# Quon statistics and the transfer of a bound from a composite to its constituents

The quon algebra joins Fermi and Bose statistics through one real parameter $q$. Two composites of $n$ quons each, built from disjoint sets of one-particle states, exchange with the parameter $q^{n^2}$. An upper limit on the weight of the wrong exchange symmetry for the composites therefore gives an upper limit for their constituents.

## Premises and conventions

**P1 (algebra).** The labels $k,l,\dots$ number an orthonormal set of one-particle states. A label includes the spin and every other internal quantum number. The annihilation operators $a_k$ and their adjoints $a_l^\dagger$ obey

$$a_k a_l^\dagger-q\,a_l^\dagger a_k=\delta_{kl}, \tag{1}$$

with one real $q$ for all labels. Equation (1) is the Bose commutator at $q=1$ and the Fermi anticommutator at $q=-1$. Unless another value is named, $-1<q<1$. No relation is imposed between two creation operators or between two annihilation operators.

**P2 (states).** There is a vacuum with $a_k|0\rangle=0$ for all $k$ and $\langle0|0\rangle=1$. States are finite linear combinations of the *words*

$$|k_1k_2\dots k_N\rangle=a_{k_1}^\dagger a_{k_2}^\dagger\cdots a_{k_N}^\dagger|0\rangle ,$$

in which the order of the labels matters. The convention $q^0=1$ includes $q=0$.

**P3 (composites).** A composite of $n\ge2$ quons in the state $A$ is created by

$$b_A^\dagger=\sum_{k_1,\dots,k_n\in S_A}\phi^A_{k_1\dots k_n}\,a_{k_1}^\dagger\cdots a_{k_n}^\dagger , \tag{2}$$

where $S_A$ is a finite set of labels. The coefficients are arbitrary apart from the normalisation $\langle0|b_Ab_A^\dagger|0\rangle=1$. Different composite states $A\ne B$ use disjoint sets $S_A$ and $S_B$. Two composites built from one-particle states confined to separate regions of space meet this condition.

**Violation parameter.** For a particle with exchange parameter $q$, define

$$v=\frac{1-|q|}{2},\qquad 0<v\le\frac12 . \tag{3}$$

It tends to zero in both the Bose and the Fermi limit.

## Statement

**1. Positivity.** For $-1<q<1$, every nonzero linear combination of words has a positive norm. For $|q|>1$ there are two-particle states of negative squared norm.

**2. Two-particle weights.** For $k\ne l$, the state $|kl\rangle$ has symmetric and antisymmetric parts with the weights

$$w_+=\frac{1+q}{2},\qquad w_-=\frac{1-q}{2}. \tag{4}$$

A Hamiltonian that commutes with the exchange of the two particles conserves these weights. The parameter $v$ is the smaller of the two: the antisymmetric weight for $q>0$ and the symmetric weight for $q<0$.

**3. Composites (Greenberg–Hilborn relation).** Under P3, the state $b_A^\dagger b_B^\dagger|0\rangle$ with $A\ne B$ has the weights (4) with $q$ replaced by

$$Q=q^{n^2}. \tag{5}$$

**4. Violation of the composite.** With $m=n^2$, the parameter $v_{\rm comp}=(1-|Q|)/2$ is

$$v_{\rm comp}=\frac{1-(1-2v)^m}{2}, \tag{6}$$

and it obeys

$$mv\,[1-(m-1)v]\le v_{\rm comp}\le mv . \tag{7}$$

Hence $v_{\rm comp}\simeq n^2v$ when $n^2v\ll1$.

**5. Transfer of a bound.** If $v_{\rm comp}\le\varepsilon$ with $0<\varepsilon<1/2$, then

$$v\le v_{\max}=\frac{1-(1-2\varepsilon)^{1/m}}{2}, \tag{8}$$

where

$$\frac{\varepsilon}{m}\le v_{\max}\le\frac{\varepsilon}{m(1-2\varepsilon)} . \tag{9}$$

## Proof

### Step 1. The inner product of two words

Write (1) as $a_ka_l^\dagger=\delta_{kl}+q\,a_l^\dagger a_k$ and use it to move $a_k$ to the right through a word. At each position the annihilator either removes the creation operator, with the factor $\delta_{kl}$, or passes it, with the factor $q$. The term in which it passes all of them vanishes on the vacuum. To reach position $j$ it passes $j-1$ operators, so

$$a_k|l_1\dots l_N\rangle=\sum_{j=1}^N q^{\,j-1}\,\delta_{kl_j}\,|l_1\dots\widehat{l_j}\dots l_N\rangle , \tag{10}$$

where the hat marks the omitted label.

The bra of $|k_1\dots k_N\rangle$ is $\langle0|a_{k_N}\cdots a_{k_1}$, so $a_{k_1}$ acts first on the ket, then $a_{k_2}$, and so on. In a given term, let $a_{k_i}$ remove the operator that originally stood at position $\pi(i)$. The map $\pi$ is a permutation of $1,\dots,N$.

On its way, $a_{k_i}$ passes the operators that stand to the left of position $\pi(i)$ and have not yet been removed. These are the positions $\pi(j)$ with $j>i$ and $\pi(j)<\pi(i)$. Summed over $i$, the number of passages is the inversion number $\operatorname{inv}\pi$, the number of pairs $i<j$ with $\pi(i)>\pi(j)$. Therefore

$$\langle k_1\dots k_N|l_1\dots l_N\rangle=\sum_{\pi}q^{\operatorname{inv}\pi}\prod_{i=1}^N\delta_{k_i\,l_{\pi(i)}} . \tag{11}$$

Words of different length are orthogonal, because a surplus annihilator meets the vacuum ket or a surplus creation operator meets the vacuum bra. By (11), words of equal length are also orthogonal unless one is a rearrangement of the other.

### Step 2. Two particles

For $N=2$ the identity has no inversion and the transposition has one. Equation (11) gives

$$\langle kl|k'l'\rangle=\delta_{kk'}\delta_{ll'}+q\,\delta_{kl'}\delta_{lk'} . \tag{12}$$

Write a general two-particle state as $|\Psi\rangle=\sum_{kl}c_{kl}|kl\rangle$. On the coefficient arrays define the ordinary scalar product $(c,c')=\sum_{kl}c_{kl}^*c'_{kl}$ and the exchange operator $(Pc)_{kl}=c_{lk}$. Then (12) becomes

$$\langle\Psi|\Psi'\rangle=\big(c,(1+qP)c'\big).$$

The operator $P$ is Hermitian in the ordinary product and $P^2=1$. The parts $c_\pm=\tfrac12(1\pm P)c$ thus satisfy $Pc_\pm=\pm c_\pm$ and $(c_+,c_-)=0$. Since $1+qP$ multiplies them by $1\pm q$, they are orthogonal in the quon inner product as well, and

$$\langle\Psi|\Psi\rangle=(1+q)\,(c_+,c_+)+(1-q)\,(c_-,c_-). \tag{13}$$

Both coefficients are positive for $-1<q<1$. For $q>1$ an antisymmetric array has a negative squared norm, and for $q<-1$ a symmetric array has one. At $q=1$ the antisymmetric states have zero norm, and at $q=-1$ the symmetric states have zero norm. Removing these null states leaves the two-particle spaces of bosons and of fermions, respectively.

The weights $w_\pm$ are defined as the shares of the two terms of (13) in their sum. For $|\Psi\rangle=|kl\rangle$ with $k\ne l$, each of the arrays $c_\pm$ has two nonzero entries of modulus $1/2$. Hence $(c_\pm,c_\pm)=1/2$, the total norm is 1, and the shares are those of (4). In terms of the orthonormal states

$$|\pm\rangle=\frac{|kl\rangle\pm|lk\rangle}{\sqrt{2(1\pm q)}},$$

the decomposition reads

$$|kl\rangle=\sqrt{\frac{1+q}{2}}\;|+\rangle+\sqrt{\frac{1-q}{2}}\;|-\rangle . \tag{14}$$

The condition $k\ne l$ is needed. The state $|kk\rangle$ has $c_-=0$, so its symmetric weight is 1 throughout $-1<q<1$.

### Step 3. Conservation of the weights

Let the coefficients evolve by $i\hbar\,\dot c=Hc$, where $H$ is Hermitian in the ordinary product and may depend on time. Indistinguishability of the particles is expressed by $HP=PH$.

Applying $\tfrac12(1\pm P)$ to the equation of motion gives $i\hbar\,\dot c_\pm=Hc_\pm$, so the two parts evolve separately. Hermiticity then gives

$$\frac{d}{dt}(c_\pm,c_\pm)=\frac{i}{\hbar}\big[(Hc_\pm,c_\pm)-(c_\pm,Hc_\pm)\big]=0 .$$

Each term of (13) is constant, and so are $w_+$ and $w_-$. This completes statement 2.

### Step 4. Positivity for any number of particles

Words that are not rearrangements of one another are orthogonal. It is therefore enough to show that the Gram matrix, the matrix of inner products, is positive definite on the rearrangements of one fixed collection of $N\ge2$ labels.

*Distinct labels.* For two orderings $\sigma$ and $\tau$ of $N$ distinct labels, a single permutation contributes to (11). Its inversions are the pairs of labels that stand in opposite order in $\sigma$ and $\tau$. With $d(\sigma,\tau)$ the number of such pairs, the Gram matrix is

$$M_{\sigma\tau}=q^{\,d(\sigma,\tau)} .$$

There are $L=N(N-1)/2$ pairs of labels. Give each ordering a string of $L$ bits, one for each pair, with the bit 0 if the smaller label stands first and 1 otherwise. Different orderings have different strings, and $d(\sigma,\tau)$ is the number of places in which the two strings differ.

Now take the matrix

$$G=\begin{pmatrix}1&q\\ q&1\end{pmatrix}$$

and its $L$-fold tensor power $G^{\otimes L}$, whose rows and columns are numbered by all strings of $L$ bits. An entry of $G^{\otimes L}$ contains a factor 1 for each place where the two strings agree and a factor $q$ for each place where they differ. Thus $M$ is the principal submatrix of $G^{\otimes L}$ on the strings that come from orderings.

The eigenvalues of $G$ are $1\pm q$. Those of $G^{\otimes L}$ are products of $L$ such factors, and the smallest is $(1-|q|)^L$. Extending a vector $x$ by zeros on the remaining strings gives

$$x^\dagger Mx\ge(1-|q|)^L\,x^\dagger x , \tag{15}$$

so $M$ is positive definite for $-1<q<1$.

*Repeated labels.* Attach tags to equal labels so that all $N$ become distinct. Each word then has $g$ tagged versions, where $g$ is the product of the factorials of the multiplicities of its labels. The sum (11) for two words is the sum of the entries of $M$ between one fixed tagged version of the first word and all tagged versions of the second.

Renaming the tags shows that this sum does not depend on which version of the first word is fixed. It can therefore be averaged over all $g$ versions, and the Gram matrix of the words is

$$\frac1g\,C^{\mathsf T}MC .$$

Here $C_{\sigma w}=1$ if the ordering $\sigma$ is a tagged version of the word $w$, and $C_{\sigma w}=0$ otherwise. The columns of $C$ are nonzero and have no nonzero position in common, so $Cx\ne0$ for $x\ne0$. By (15), $x^\dagger C^{\mathsf T}MCx>0$.

This proves statement 1. It also shows that any nonzero set of coefficients in (2) can be normalised as P3 requires.

### Step 5. Exchange of two composites

Take $A\ne B$. For $k\in S_A$ and $l\in S_B$ the labels differ, and (1) reduces to

$$a_ka_l^\dagger=q\,a_l^\dagger a_k .$$

Each term of $b_A$ is a product of $n$ annihilators with labels in $S_A$. Each term of $b_B^\dagger$ is a product of $n$ creation operators with labels in $S_B$. Moving one annihilator through the $n$ creation operators gives $q^n$, and moving all $n$ annihilators gives $(q^n)^n=q^{n^2}$.

The order within each of the two products is unchanged, so the factor is the same for every term, whatever the coefficients $\phi^A$ and $\phi^B$. Summing the terms gives the operator identity

$$b_Ab_B^\dagger=Q\,b_B^\dagger b_A,\qquad Q=q^{n^2},\qquad A\ne B. \tag{16}$$

Two further relations are needed. First, $n$ annihilators turn an $n$-particle state into a multiple of the vacuum, and the normalisation in P3 fixes that multiple:

$$b_Ab_A^\dagger|0\rangle=|0\rangle . \tag{17}$$

Second, let $b_A$ act on $b_A^\dagger b_B^\dagger|0\rangle$ by means of (10). No label from $S_B$ can be removed, because the sets are disjoint. These labels stand to the right of all labels from $S_A$, so they are not passed in any surviving term. The removals and their factors are then the same as in (17), and

$$b_Ab_A^\dagger b_B^\dagger|0\rangle=b_B^\dagger|0\rangle . \tag{18}$$

Write $|AB\rangle=b_A^\dagger b_B^\dagger|0\rangle$, with the bra $\langle0|b_Bb_A$. Equation (18) gives the norm,

$$\langle AB|AB\rangle=\langle0|b_Bb_B^\dagger|0\rangle=1 .$$

Equations (16) and (17) give the overlap with the exchanged state,

$$\langle AB|BA\rangle=\langle0|b_B\,b_Ab_B^\dagger\,b_A^\dagger|0\rangle=Q\,\langle0|b_Bb_B^\dagger\,b_Ab_A^\dagger|0\rangle=Q .$$

Pair states made from different pairs of composite states contain different labels and are orthogonal by Step 1. For $A\ne B$ and $A'\ne B'$, these results combine into

$$\langle AB|A'B'\rangle=\delta_{AA'}\delta_{BB'}+Q\,\delta_{AB'}\delta_{BA'} . \tag{19}$$

This is (12) with $Q$ in place of $q$, and $|Q|<1$. Steps 2 and 3 therefore apply to the pair states, with $P$ exchanging whole composites. The weights of $|AB\rangle$ are $(1\pm Q)/2$, which proves statement 3.

The integers $n^2$ and $n$ have the same parity. As $q\to-1$, the parameter $Q$ tends to $(-1)^n$: an even number of fermions forms a boson and an odd number forms a fermion. As $q\to1$, $Q$ tends to 1 for every $n$.

### Step 6. Two composites in the same state

For $q\ne0$, equation (16) does not in general extend to a full quon algebra for the composites. If $b_Ab_A^\dagger-Q\,b_A^\dagger b_A=1$ held as an operator identity, the state $(b_A^\dagger)^2|0\rangle$ would have the squared norm $1+Q$, by the calculation that led to (12).

Take $n=2$ and $b_A^\dagger=a_k^\dagger a_l^\dagger$ with $k\ne l$, for which that state is the word $|klkl\rangle$. Four permutations contribute to (11). The identity has no inversion, the interchange of the two labels $k$ has three, the interchange of the two labels $l$ has three, and both interchanges together have four. Thus

$$\langle klkl|klkl\rangle=1+2q^3+q^4 .$$

This differs from $1+Q=1+q^4$ by $2q^3$, the contribution from the exchange of single constituents between the composites. Premise P3 removes such terms from (19).

### Step 7. The violation parameter of the composite

By (3), $|q|=1-2v$ and $|Q|=1-2v_{\rm comp}$. The modulus of (5) is therefore

$$1-2v_{\rm comp}=(1-2v)^m ,$$

which is (6). Denote the right side of (6) by $f(v)$. Then $f(0)=0$ and

$$f'(v)=m(1-2v)^{m-1},\qquad f''(v)=-2m(m-1)(1-2v)^{m-2}.$$

Since $m\ge4$, the second derivative lies between $-2m(m-1)$ and 0 on the interval $0\le v\le1/2$. Taylor's theorem with the Lagrange remainder gives

$$f(v)=mv+\tfrac12f''(\xi)\,v^2$$

for some $\xi$ between 0 and $v$. Inserting the two limits of $f''$ yields (7). The linear law $v_{\rm comp}\simeq n^2v$ thus overestimates $v_{\rm comp}$ by at most the fraction $(m-1)v$ of its own value. This proves statement 4.

Step 7 is illustrated by plotting the exact $v_{\rm comp}$ of (6) and the two limits in (7) against $v$, for a composite of $n=$ 16 quons, so that $m=$ 256. The three curves merge for $mv\ll1$, where the linear law holds. At larger $v$ the exact curve stays between the limits and bends toward $1/2$, the value at which the two exchange symmetries have equal weight.

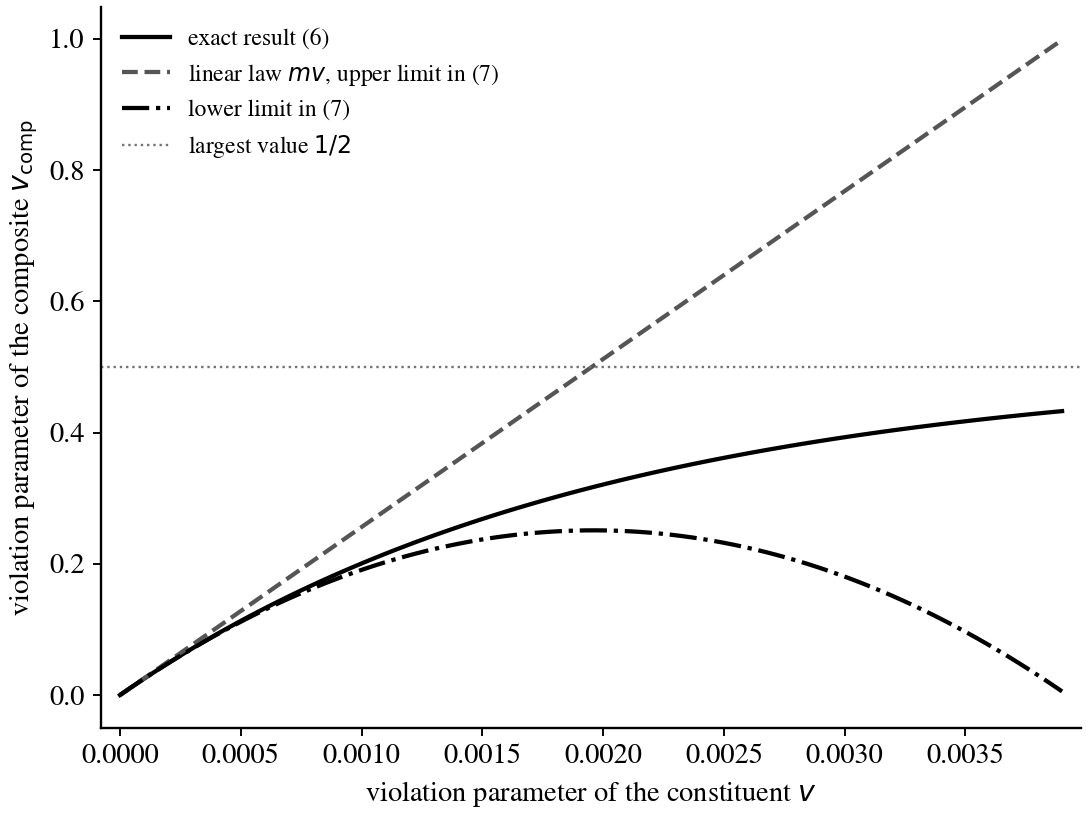

### Step 8. Inversion of the bound

The condition $v_{\rm comp}\le\varepsilon$ is equivalent to $(1-2v)^m\ge1-2\varepsilon$. For $\varepsilon<1/2$ the right side is positive, and taking the $m$-th root preserves the inequality. This gives $1-2v\ge(1-2\varepsilon)^{1/m}$, which is (8).

The function $v_{\max}(\varepsilon)$ vanishes at $\varepsilon=0$, so it is the integral of its derivative:

$$v_{\max}=\frac1m\int_0^\varepsilon(1-2x)^{1/m-1}\,dx .$$

The exponent lies between $-1$ and 0, and $1-2\varepsilon\le1-2x\le1$. The integrand therefore lies between 1 and $1/(1-2\varepsilon)$, which gives (9) and proves statement 5.

The simple quotient $\varepsilon/n^2$ is the lower end of (9). The upper end is a valid limit on $v$, and it exceeds that quotient by the fraction $2\varepsilon/(1-2\varepsilon)$.

For even $n$, the values $q$ and $-q$ give the same $Q$. A bound on such a composite then confines $|q|$, and the sign of $q$ has to be supplied as a separate premise.

## Numerical illustration: oxygen-16 nuclei in carbon dioxide

### The model

The molecule $^{16}$O–C–$^{16}$O is represented by a model with the following assumed properties.

1. Each oxygen nucleus is a composite of $n=$ 16 nucleons. Protons and neutrons are two internal states of one quon species with $-1<q<0$, so that $v=(1+q)/2$.
2. The two nuclei have spin zero and the same internal state. They are built from one-particle states in separate regions, as in P3.
3. The molecule is a symmetric linear rigid rotor with energies $E_J=k_B\Theta\,J(J+1)$ and an assumed rotational temperature $\Theta=$ 0.6 K.
4. The inner product (19) applies to the rotor wave functions, with $P$ reversing the molecular axis. The electronic and vibrational factors are unchanged by $P$.
5. Each molecule is formed from a pair state $|AB\rangle$ with $A\ne B$, and all later interactions commute with $P$. Within each symmetry class the rotational levels reach thermal equilibrium at the temperature $T$.

Here $m=$ 256 is even, so $Q>0$ and $v_{\rm comp}$ is the antisymmetric weight. Reversing the axis multiplies a spherical harmonic of degree $J$ by $(-1)^J$. The even levels thus form the symmetric class and the odd levels the antisymmetric class. By Step 3, their total populations stay at $1-v_{\rm comp}$ and $v_{\rm comp}$.

### From level populations to the nuclear bound

With the degeneracy $2J+1$, the partition sums of the two classes are

$$Z_\pm=\sum_{J\ \text{even/odd}}(2J+1)\,e^{-\Theta J(J+1)/T}.$$

The population of a level is its Boltzmann share of the total population of its class. For an odd level $J_o$ and an even level $J_e$, the ratio of populations is therefore

$$r=K\,\frac{v_{\rm comp}}{1-v_{\rm comp}},$$

$$K=\frac{Z_+}{Z_-}\,\frac{2J_o+1}{2J_e+1}\,\exp\!\Big\{-\frac{\Theta}{T}\big[J_o(J_o+1)-J_e(J_e+1)\big]\Big\}.$$

The ratio $r$ increases with $v_{\rm comp}$. An upper limit $r\le r_0$ is thus equivalent to

$$v_{\rm comp}\le\varepsilon=\frac{r_0}{K+r_0}. \tag{20}$$

Take $T=$ 300 K, $J_e=$ 20 and $J_o=$ 21. As a made-up reading, let a search for molecules in the odd level set the limit $r_0=$ 10⁻⁶. With the partition sums carried through $J=$ 201, the values are:

| Quantity | Value |
|---|---|
| Even partition sum $Z_+$ | 250.17 |
| Odd partition sum $Z_-$ | 250.17 |
| Population factor $K$ | 0.9643 |
| Limit $\varepsilon$ for the nucleus, from (20) | 1.04 × 10⁻⁶ |
| Limit $v_{\max}$ for the nucleon, from (8) | 4.05 × 10⁻⁹ |

### Result for the nucleon

The linear rule gives $\varepsilon/n^2=$ 4.05 × 10⁻⁹. The two ends of (9) differ by the fraction 2.1 × 10⁻⁶, which bounds the relative error of that rule in this example.

Within the model and for the made-up reading, the symmetric weight of the two-nucleon word $|kl\rangle$ with $k\ne l$ is at most 4.05 × 10⁻⁹. Equivalently, their exchange parameter lies above $-1$ by at most 8.10 × 10⁻⁹. The limit for the nucleon is smaller than the limit for the nucleus by the factor 256.